# Net intersurface diffusion across a facet edge

A GaAs mesa under a Ga beam has a (001) top facet, called facet 1, and a (111)A side facet, called facet 2, which meet in a straight edge. Ga adatoms diffuse on both facets, cross the edge in both directions, and end by incorporation into the crystal. The coordinate $s$ runs along the surface, perpendicular to the edge, with $s<0$ on facet 1, $s=0$ at the edge and $s>0$ on facet 2. All quantities are uniform along the edge.

For facet $i$ let

- $J_i$ be the incident flux per unit area of the facet and unit time,
- $\tau_i$ the mean time before an adatom incorporates,
- $D_i$ the diffusivity perpendicular to the edge,
- $l_i=\sqrt{D_i\tau_i}$ the diffusion length,
- $n_i(s)$ the adatom density per unit area.

The net flux $\Phi$ is the number of adatoms that cross unit length of edge in unit time, counted positive from facet 1 to facet 2. For facets much wider than their diffusion lengths, in the steady state and with an adatom density that is continuous at the edge,

$$
\boxed{\;\Phi=\frac{J_1\tau_1-J_2\tau_2}{\dfrac{l_1}{D_1}+\dfrac{l_2}{D_2}}\;}
$$

The numerator is a difference of densities per area. Each term of the denominator is a time per length, so $\Phi$ is a number per length and time.

## First derivation: the density field

**Balance on each facet.** Adatoms arrive at the rate $J_i$, incorporate at the rate $n_i/\tau_i$, and diffuse with the current $-D_i\,dn_i/ds$. In the steady state

$$
D_i\frac{d^2n_i}{ds^2}-\frac{n_i}{\tau_i}+J_i=0 .
$$

A constant particular solution is $n_i=J_i\tau_i$. The homogeneous equation $n''=n/l_i^2$ has the solutions $e^{s/l_i}$ and $e^{-s/l_i}$. Wide facets are treated as half-planes, on which the density must stay bounded. This removes $e^{-s/l_1}$ on facet 1 and $e^{s/l_2}$ on facet 2. With $n_e$ for the common density at the edge,

$$
n_1(s)=J_1\tau_1+(n_e-J_1\tau_1)\,e^{s/l_1},\qquad s\le 0,
$$

$$
n_2(s)=J_2\tau_2+(n_e-J_2\tau_2)\,e^{-s/l_2},\qquad s\ge 0 .
$$

**Currents at the edge.** Differentiation at $s=0$ gives

$$
-D_1n_1'(0)=\frac{D_1}{l_1}\,(J_1\tau_1-n_e),\qquad
-D_2n_2'(0)=\frac{D_2}{l_2}\,(n_e-J_2\tau_2).
$$

The edge line itself neither supplies nor consumes adatoms, so both currents equal $\Phi$. Solved for the density differences, they read

$$
J_1\tau_1-n_e=\Phi\,\frac{l_1}{D_1},\qquad
n_e-J_2\tau_2=\Phi\,\frac{l_2}{D_2}.
$$

**Elimination of the edge density.** The sum of these two equations no longer contains $n_e$:

$$
J_1\tau_1-J_2\tau_2=\Phi\left(\frac{l_1}{D_1}+\frac{l_2}{D_2}\right).
$$

Division by the bracket gives the boxed result. The terms $l_i/D_i$ add like resistances in series, and the far-field densities $J_i\tau_i$ play the part of the two potentials. Equating the two currents instead gives the edge density,

$$
n_e=\frac{(D_1/l_1)\,J_1\tau_1+(D_2/l_2)\,J_2\tau_2}{D_1/l_1+D_2/l_2},
$$

a weighted mean of the two far-field densities.

## Second derivation: the fate of single adatoms

This route uses no density profile. It follows each adatom from the place where it lands to the facet on which it incorporates.

**The walk.** Divide the surface into rows parallel to the edge, with spacing $a$. Row 0 is the edge row, and rows $k=1,2,\dots$ on each facet are counted away from it. On facet $i$ an adatom hops to each neighbouring row at the rate

$$
\nu_i=\frac{D_i}{a^2}.
$$

Its mean square displacement perpendicular to the edge then grows as $2\nu_ia^2t=2D_it$, as the definition of $D_i$ requires. A hop between row 0 and row 1 of facet $i$ has the same rate $\nu_i$ in both directions. In the rows $k\ge1$ an adatom incorporates at the rate $1/\tau_i$, and the beam supplies $J_ia$ adatoms per unit edge length and time to each row. Row 0 receives no beam and incorporates nothing.

**Probability of reaching the edge.** Let $q_k$ be the probability that an adatom in row $k$ of facet $i$ reaches row 0 before it incorporates. The next event is a hop inward, a hop outward or incorporation, with probabilities in proportion to their rates. Hence

$$
\left(2\nu_i+\frac1{\tau_i}\right)q_k=\nu_i q_{k-1}+\nu_i q_{k+1},\qquad q_0=1 .
$$

The trial solution $q_k=\lambda_i^k$ leads to

$$
\lambda_i+\frac1{\lambda_i}=2+\varepsilon_i^2,\qquad \varepsilon_i=\frac{a}{l_i}.
$$

The two roots have the product 1. The root above 1 would make $q_k$ grow without limit, which a probability cannot do. The other root is

$$
\lambda_i=1+\frac{\varepsilon_i^2}{2}-\varepsilon_i\sqrt{1+\frac{\varepsilon_i^2}{4}} .
$$

**Supply to the edge.** The number of adatoms that land on facet $i$ and reach the edge row at least once, per unit edge length and time, is the geometric sum

$$
S_i=\sum_{k=1}^{\infty}J_ia\,\lambda_i^k=J_ia\,\frac{\lambda_i}{1-\lambda_i}.
$$

**Final destination from the edge.** Let $P_2$ be the probability that an adatom now in row 0 finally incorporates on facet 2. Its next hop leads to facet $i$ with probability $\nu_i/(\nu_1+\nu_2)$. From row 1 of that facet it returns to the edge with probability $\lambda_i$, and otherwise it incorporates there. Therefore

$$
(\nu_1+\nu_2)P_2=\nu_1\lambda_1P_2+\nu_2\left[(1-\lambda_2)+\lambda_2P_2\right].
$$

Collecting the terms in $P_2$ gives

$$
P_2=\frac{\nu_2(1-\lambda_2)}{\nu_1(1-\lambda_1)+\nu_2(1-\lambda_2)},\qquad P_1=1-P_2 .
$$

Repeated crossings are included, because the equation sends every returning adatom back to the same choice.

**Net count.** An adatom that lands on facet 1 and incorporates on facet 2 contributes one net crossing, however often it went back and forth. One that ends on the facet where it landed contributes none. One that goes from facet 2 to facet 1 contributes minus one. In the steady state the net flux is thus

$$
\Phi_a=S_1P_2-S_2P_1 ,
$$

where the index marks the finite row spacing.

**Limit of small spacing.** For $a\to0$ the root becomes $\lambda_i=1-\varepsilon_i+O(\varepsilon_i^2)$, so that

$$
S_i\to J_il_i,\qquad a\,\nu_i(1-\lambda_i)\to\frac{D_i}{l_i},\qquad
P_2\to\frac{D_2/l_2}{D_1/l_1+D_2/l_2}.
$$

Insertion into the net count gives

$$
\Phi=\frac{J_1l_1\,(D_2/l_2)-J_2l_2\,(D_1/l_1)}{D_1/l_1+D_2/l_2}.
$$

Divide numerator and denominator by $(D_1/l_1)(D_2/l_2)$. The first term of the numerator becomes $J_1l_1^2/D_1=J_1\tau_1$, the second becomes $J_2l_2^2/D_2=J_2\tau_2$, and the denominator becomes $l_2/D_2+l_1/D_1$. This is the boxed result again.

## What each route assumes

**Common premises.** Both routes take $J_i$, $\tau_i$ and $D_i$ as constant on each facet and independent of the adatom density. Both take a steady state, a fixed edge, no desorption, and no supply or incorporation at the edge itself. Both treat the facets as half-planes.

**The density route** assumes a continuum from the start. It needs two conditions at the edge, equal densities and equal currents, and boundedness far away. It makes no statement about individual hops.

**The single-adatom route** assumes independent walkers, hops between neighbouring rows and a constant incorporation rate per adatom. The continuum enters at the end, through $a/l_i\to0$. Continuity of the density is not imposed. It follows from the equal forward and backward rates on each bond at the edge. If $n_0$ and $n_{1,i}$ are the densities in row 0 and in row 1 of facet $i$, the current through the bond between them has the magnitude $\nu_ia\,|n_{1,i}-n_0|$. This must equal $|\Phi_a|$, hence

$$
|n_{1,i}-n_0|=\frac{a\,|\Phi_a|}{D_i}\to0 .
$$

**The weight of the continuity premise.** Replace continuity by a fixed ratio of the two edge densities, $n_2(0)=K\,n_1(0)$, and keep the other premises of the density route. The two currents are then

$$
\Phi=\frac{D_1}{l_1}\left[J_1\tau_1-n_1(0)\right]=\frac{D_2}{l_2}\left[K\,n_1(0)-J_2\tau_2\right],
$$

and elimination of $n_1(0)$ gives

$$
\Phi=\frac{K J_1\tau_1-J_2\tau_2}{K\,l_1/D_1+l_2/D_2}.
$$

The boxed result is the case $K=1$. The flux changes sign at $K=J_2\tau_2/(J_1\tau_1)$, so the premise at the edge can decide the direction of transport.

**The weight of the width premise.** Let facet $i$ have the finite width $b_i$, with no current through its far end. On facet 1 the exponential is replaced by $\cosh[(s+b_1)/l_1]/\cosh(b_1/l_1)$, and on facet 2 by its mirror image with $b_2$ and $l_2$. The derivative at the edge gains the factor $\tanh(b_i/l_i)$, so that

$$
\Phi_b=\frac{J_1\tau_1-J_2\tau_2}{\dfrac{l_1}{D_1\tanh(b_1/l_1)}+\dfrac{l_2}{D_2\tanh(b_2/l_2)}} .
$$

Since $1-\tanh x=2/(e^{2x}+1)<2e^{-2x}$, the correction to each factor falls exponentially with the ratio of width to diffusion length.

## Ga on a model mesa

The beam runs antiparallel to $[001]$ and delivers 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$ to the top facet. The outward normals $[001]$ and $[111]$ enclose an angle with cosine $1/\sqrt3$, that is 54.7 degrees. The side facet therefore receives $J_2=J_1/\sqrt3$. The kinetic parameters in the table are assumed, so the results belong to this model and are not measured properties of GaAs.

| Quantity | Facet 1, (001) | Facet 2, (111)A |
|---|---|---|
| $\tau_i$ (s), assumed | 0.01 | 0.1 |
| $D_i$ ($\mathrm{cm^2\,s^{-1}}$), assumed | 10⁻⁸ | 4 × 10⁻⁸ |
| $J_i$ ($\mathrm{cm^{-2}\,s^{-1}}$) | 10¹⁴ | 5.77 × 10¹³ |
| $l_i$ (nm) | 100 | 632 |
| $J_i\tau_i$ ($\mathrm{cm^{-2}}$) | 1.00 × 10¹² | 5.77 × 10¹² |
| $l_i/D_i$ ($\mathrm{s\,cm^{-1}}$) | 1000 | 1580 |

**Direction.** With this beam, $\Phi$ is negative when $\tau_2>\sqrt3\,\tau_1$. The diffusivities influence the size of the flux but not its sign. The assumed times satisfy the inequality, so Ga moves from the side facet to the top.

**Size.** The boxed result gives $\Phi=$ −1.85 × 10⁹ $\mathrm{cm^{-1}\,s^{-1}}$. The second derivation resolves this into two opposite streams. From top to side, $J_1l_1P_2$ amounts to 3.87 × 10⁸ $\mathrm{cm^{-1}\,s^{-1}}$. From side to top, $J_2l_2P_1$ amounts to 2.24 × 10⁹ $\mathrm{cm^{-1}\,s^{-1}}$. Their difference is the net flux.

**Growth near the edge.** The edge density is $n_e=$ 2.85 × 10¹² $\mathrm{cm^{-2}}$. The local incorporation rate is $n_i/\tau_i$, and far from the edge it equals $J_i$. At the edge it is 2.85 times the far value on the top facet and 0.494 times the far value on the side facet. The top thus incorporates more Ga near the edge than far from it, and the side facet less. Integration of the excess over the top facet gives

$$
\int_{-\infty}^{0}\left(\frac{n_1}{\tau_1}-J_1\right)ds=\frac{(n_e-J_1\tau_1)\,l_1}{\tau_1}=-\Phi ,
$$

because $l_1/\tau_1=D_1/l_1$. The top facet gains as much Ga as the beam would deliver to an additional strip of width $|\Phi|/J_1=$ 185 nm.

Incorporation is compared with the local supply by the beam on both facets, as the ratio $n_i/(J_i\tau_i)$ against the distance $|s|$ from the edge, with the fluxes and kinetic parameters of the table. The excess on the top facet decays over the short length $l_1=$ 100 nm, while the deficit on the side facet extends much farther, with $l_2=$ 632 nm.

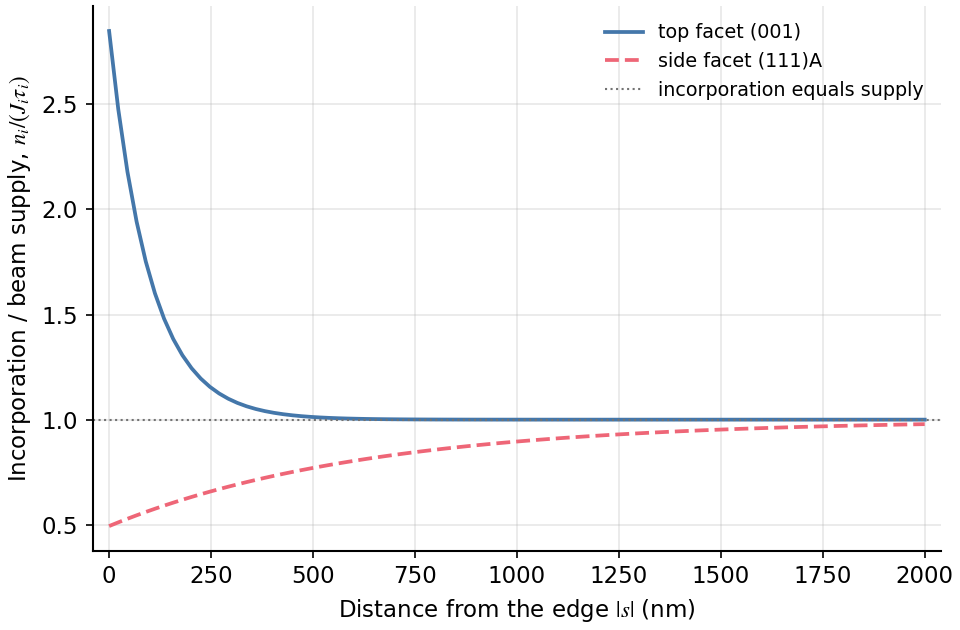

**Effect of the premises.** For an assumed row spacing of 0.4 nm, the lattice formula gives $\Phi_a=$ −1.8476 × 10⁹ $\mathrm{cm^{-1}\,s^{-1}}$, against −1.8494 × 10⁹ $\mathrm{cm^{-1}\,s^{-1}}$ in the continuum limit. For assumed widths $b_1=b_2=$ 2000 nm, the finite-width formula gives −1.8453 × 10⁹ $\mathrm{cm^{-1}\,s^{-1}}$. With a density ratio $K$ at the edge, the flux would reverse for $K$ above 5.77.